## Appendix: Roughness from interface dipoles of both orientations

### Model and conventions

A sheet of Al-related dipoles lies at an oxide–oxide interface, 1 nm above the surface of a silicon channel. The coordinate $z>0$ is the distance from the sheet towards the channel, and $r$ is the lateral distance from a dipole. Each dipole is a point dipole with moment $sp$ along $z$, where $p>0$; $s=+1$ means that the moment points towards the channel, and $s=-1$ that it points away.

The two orientations have areal densities $N_+$ and $N_-$. Their positions form two independent Poisson distributions, each uniform over an unbounded plane. Electrodes and mobile carriers do not screen the dipoles, and the dielectric is uniform with absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.

The value $\varepsilon_r=$ 11.7 is the compiled static dielectric constant of silicon at 300 K (Ioffe Institute); the oxides are assumed to share it. Further assumed parameters are $p=$ 5 D, $N_+=$ 6 × 10¹³ cm⁻² and $N_-=$ 4 × 10¹³ cm⁻². The voltages below are therefore results of this model.

In SI units, one dipole produces at the channel surface the potential

$$\phi_s(r)=\frac{s\,p\,z}{4\pi\varepsilon\,(r^2+z^2)^{3/2}}.\tag{1}$$

Summing the mean contributions over the plane gives

$$\langle\Phi\rangle=(N_+-N_-)\int_0^\infty \phi_{+}(r)\,2\pi r\,dr=\frac{(N_+-N_-)\,p}{2\varepsilon}.\tag{2}$$

On the other side of the sheet the mean has the opposite sign. The mean step, channel side minus far side, is therefore

$$\Delta=\frac{(N_+-N_-)\,p}{\varepsilon},\tag{3}$$

which equals 32.2 mV here.

### Wrong attempt

**The following argument is wrong, and so is its answer.**

> Reversing a dipole reverses its potential. Opposite dipoles therefore cancel in the variance as they do in the mean, and the net density sets the roughness:
>
> $$\sigma_{\text{wrong}}^2=(N_+-N_-)\int_0^\infty \phi_+^2(r)\,2\pi r\,dr=\frac{(N_+-N_-)\,p^2}{32\pi\varepsilon^2z^2}.\tag{4}$$
>
> The rms deviation of the channel potential from its mean is then 7.18 mV.

### Symptom

Exchange the two densities. Every potential in the ensemble changes sign, so the mean changes sign, while the squared deviation from the mean keeps its value. The variance must stay the same.

Equation (4) instead changes sign. With the densities exchanged, it gives a variance of −51.6 mV². The mean square of a real deviation cannot be negative.

### Faulty line

The fault is the first equality in (4). The integral is correct, but its prefactor is not. The orientation enters the mean through $s$ and the variance through $s^2=1$. The difference $N_+-N_-$ belongs in (2); it has no place in (4).

### Mended derivation

Take first a disk of area $A$ in the sheet, centred on the normal through the observation point, and one orientation with density $N_s$. The number $n$ of its dipoles in the disk is Poisson distributed, so its mean and variance are both $N_sA$. Given $n$, the positions are independent and uniform. The potential $\Phi_s$ of this population is a sum of $n$ independent values of $\phi_s$, and the law of total variance gives

$$\operatorname{Var}\Phi_s=\langle n\rangle\operatorname{Var}\phi_s+\operatorname{Var}(n)\,\langle\phi_s\rangle^2=N_sA\,\langle\phi_s^2\rangle.\tag{5}$$

The average $\langle\phi_s^2\rangle$ is the integral of $\phi_s^2$ over the disk divided by $A$, so $A$ cancels. As the disk grows without bound,

$$\operatorname{Var}\Phi_s=N_s\,\frac{s^2p^2z^2}{16\pi^2\varepsilon^2}\,2\pi\int_0^\infty\frac{r\,dr}{(r^2+z^2)^3}.\tag{6}$$

The substitution $u=r^2+z^2$ turns the remaining integral into

$$\frac12\int_{z^2}^{\infty}\frac{du}{u^3}=\frac{1}{4z^4}.\tag{7}$$

With $s^2=1$, each population contributes $N_sp^2/(32\pi\varepsilon^2z^2)$. The populations are independent, so their covariance vanishes and their variances add:

$$\boxed{\sigma=\frac{p}{\varepsilon z}\sqrt{\frac{N_++N_-}{32\pi}}}\tag{8}$$

This expression is unchanged when the densities are exchanged. For $N_+=N_-$ the mean step vanishes, while the roughness remains that of the total density. For a single orientation of density $N$, it reduces to $\sigma=p\sqrt{N/(32\pi)}/(\varepsilon z)$.

### Size of the error

For $N_+>N_-$, equations (4) and (8) give

$$\frac{\sigma}{\sigma_{\text{wrong}}}=\sqrt{\frac{N_++N_-}{N_+-N_-}}.\tag{9}$$

This ratio does not depend on $p$, $\varepsilon$ or $z$. At the channel surface of the model:

| Quantity | Value |
|---|---|
| Mean step $\Delta$ | 32.2 mV |
| Wrong rms deviation from the mean | 7.18 mV |
| Correct rms deviation from the mean | 16.1 mV |
| Correct rms deviation divided by wrong rms deviation | 2.24 |

The slip lowers the rms deviation of the potential from its mean by 8.88 mV, or 55.3 % of the correct value. The variance it loses is $2N_-p^2/(32\pi\varepsilon^2z^2)$: the contribution of the reversed dipoles is subtracted where it should be added.

The correct and the wrong variance agree only at $N_-=0$. Both are plotted against $N_-$ at the channel surface, 1 nm from the sheet, with $N_+=$ 6 × 10¹³ cm⁻², $p=$ 5 D and $\varepsilon_r=$ 11.7 held fixed. As reversed dipoles are added, the correct variance rises, while the wrong one falls equally steeply and becomes negative beyond $N_-=N_+$.

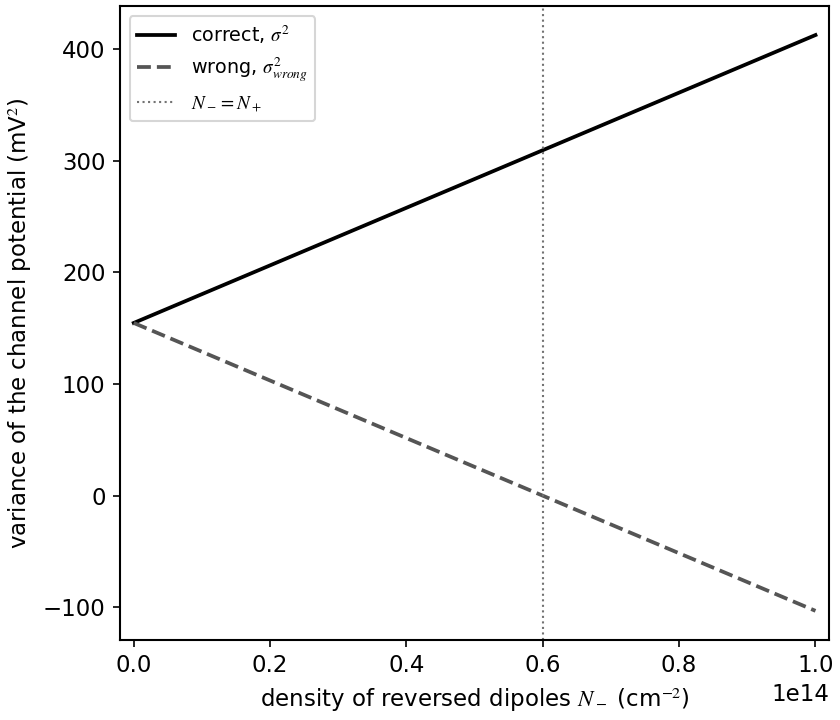

